## Exchange acceptance when a tempered defect region changes

**Question.** A model gate oxide contains a defect region $s$, tempered by REST2 in a host $w$. Replicas $m$ and $n$ both run at $T_0=$ 300 K. Their scaling parameters are $\beta_m=\beta_0=1/k_BT_0$ and $\beta_n=1/k_BT_n$, with $T_n=$ 318 K. How does the mean swap acceptance respond if, one at a time,

1. the host gains further coordinates that do not couple to the region or its neighbours,
2. the number $f$ of tempered coordinates is quadrupled,
3. the spacing $\ln(\beta_m/\beta_n)$ is doubled,
4. the region–host coupling changes sign,
5. this coupling becomes stronger?

### The exchange rule

Replica $m$ samples $e^{-\beta_0U_m}$ with

$$U_m=\frac{\beta_m}{\beta_0}E_{ss}+\sqrt{\frac{\beta_m}{\beta_0}}\,E_{sw}+E_{ww}.$$

Before the swap, $m$ holds configuration $x_m$ and $n$ holds $x_n$. The swap multiplies the joint weight by $e^{-\Delta}$, where

$$\Delta=\beta_0[U_m(x_n)+U_n(x_m)-U_m(x_m)-U_n(x_n)].$$

With symmetric proposals, acceptance $\min(1,e^{-\Delta})$ satisfies detailed balance. Writing $\delta E=E(x_n)-E(x_m)$ and inserting $U_m$ gives

$$\Delta=(\beta_m-\beta_n)\left[\delta E_{ss}+\frac{\sqrt{\beta_0}}{\sqrt{\beta_m}+\sqrt{\beta_n}}\,\delta E_{sw}\right].$$

The host energy $E_{ww}$ has cancelled.

### A solvable model

Let each tempered coordinate $s_i$ couple to one host coordinate $w_i$:

$$E_{ss}=\sum_{i=1}^{f}\frac{k s_i^2}{2},\quad E_{sw}=\sum_{i=1}^{f} g s_iw_i,\quad E_{ww}=\sum_{i=1}^{f}\frac{k w_i^2}{2}+G(v).$$

Here $k>0$, $c=g/k$ with $|c|<1$, and $v$ denotes the remaining host coordinates. The assumed values are $f=$ 600 and $c=$ 0.5.

### Prediction by reasoning

1. **No change.** $G(v)$ cancels from $\Delta$, and $v$ is statistically independent of $(s,w)$.
2. **Decrease.** The swapped joint weight has the same integral as the original one, so $\langle e^{-\Delta}\rangle=1$. Jensen's inequality then gives $\langle\Delta\rangle\ge0$. This mean is a sum of $f$ equal terms, so it quadruples.
3. **Decrease, as in case 2.** For small spacing, both the prefactor of $\Delta$ and the mean energy difference double. Their product quadruples.
4. **No change.** The substitution $w_i\to-w_i$ reverses $g$ and leaves the other energies intact.
5. **Decrease.** The softer joint mode of $(s_i,w_i)$ at $\beta_m=\beta_0$ has stiffness $k(1-|c|)$. Stronger coupling softens it and widens the distribution of $s_i$. For small spacing, $s_i$ and $w_i$ enter $\Delta$ through $ks_i^2+gs_iw_i$. The variance of this combination, $[1+1/(1-c^2)]/\beta_0^2$ as derived below, grows with $|c|$.

### Prediction by calculation

Set $y_i=\sqrt{\beta_m/\beta_0}\,s_i$ in replica $m$, and likewise in $n$. In these variables both replicas have the same Gaussian distribution, with

$$\beta_0k\langle y_i^2\rangle=\beta_0k\langle w_i^2\rangle=\frac{1}{1-c^2},\qquad \beta_0k\langle y_iw_i\rangle=-\frac{c}{1-c^2}.$$

Let $u=\tfrac12\ln(\beta_m/\beta_n)$. Averaging $\Delta$ gives

$$\langle\Delta\rangle=f\,\frac{2\sinh^2u-4c^2\sinh^2(u/2)}{1-c^2}.$$

To leading order in $u$ this is

$$M=f\kappa u^2,\qquad \kappa=1+\frac{1}{1-c^2}.$$

To first order in $u$, each coordinate contributes to $\Delta$ the difference between two independent values of $u\beta_0(ky_i^2+gy_iw_i)$. Wick's theorem gives $\beta_0^2\,\mathrm{Var}(ky_i^2+gy_iw_i)=\kappa$, so the variance of $\Delta$ is $2M$.

For $f\to\infty$ at fixed $fu^2$, the central limit theorem makes $\Delta$ Gaussian with mean $M$ and variance $2M$. Integrating $\min(1,e^{-\Delta})$ over this distribution yields

$$A=\operatorname{erfc}\!\left(\frac{\sqrt M}{2}\right)=\operatorname{erfc}\!\left(\frac{u\sqrt{f\kappa}}{2}\right).$$

The table evaluates this limiting formula. $A_0$ is the acceptance before any change.

| Change | $M$ | $A$ | $A/A_0$ |
|---|---:|---:|---:|
| None | 1.19 | 0.441 | 1 |
| 1. More uncoupled host coordinates | 1.19 | 0.441 | 1 |
| 2. $f\to$ 2400 | 4.75 | 0.123 | 0.279 |
| 3. $T_n\to$ 337.1 K | 4.75 | 0.123 | 0.279 |
| 4. $c\to$ −0.50 | 1.19 | 0.441 | 1 |
| 5. $c\to$ 0.8 | 1.92 | 0.327 | 0.741 |

Numerical averages at the stated finite $f$ agree with every tabulated acceptance within 1 percent.

The mean swap acceptance $A$ from the limiting formula is plotted against the coupling $c$, with $T_0=$ 300 K held fixed. The upper curve has $f=$ 600 and $T_n=$ 318 K; quadrupling $f$ or doubling the logarithmic spacing gives the same lower curve. Both curves are symmetric about $c=0$ and fall as $|c|$ grows, so the sign of the coupling does not matter but its strength does.

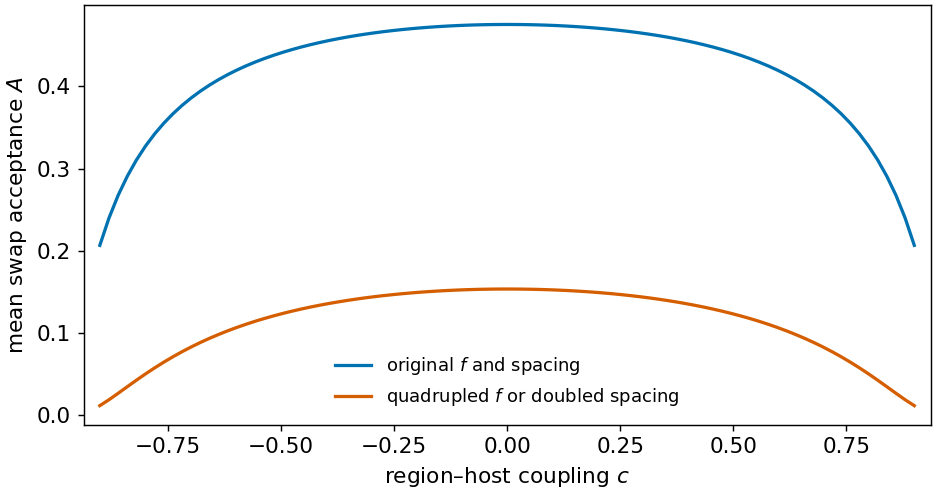

### Consequence for the ladder

Suppose equal logarithmic steps span $\beta_0$ to $\beta_{\min}$ at a chosen acceptance $A$. With $z>0$ defined by $\operatorname{erfc}z=A$, each step has $u=2z/\sqrt{f\kappa}$. The number of intervals, before rounding up, is

$$N_{\rm int}=\frac{\ln(\beta_0/\beta_{\min})}{2u}=\frac{\sqrt{f\kappa}}{4z}\ln\frac{\beta_0}{\beta_{\min}}.$$

At fixed $c$, quadrupling the tempered coordinates therefore doubles the number of intervals. Adding uncoupled host coordinates leaves it unchanged.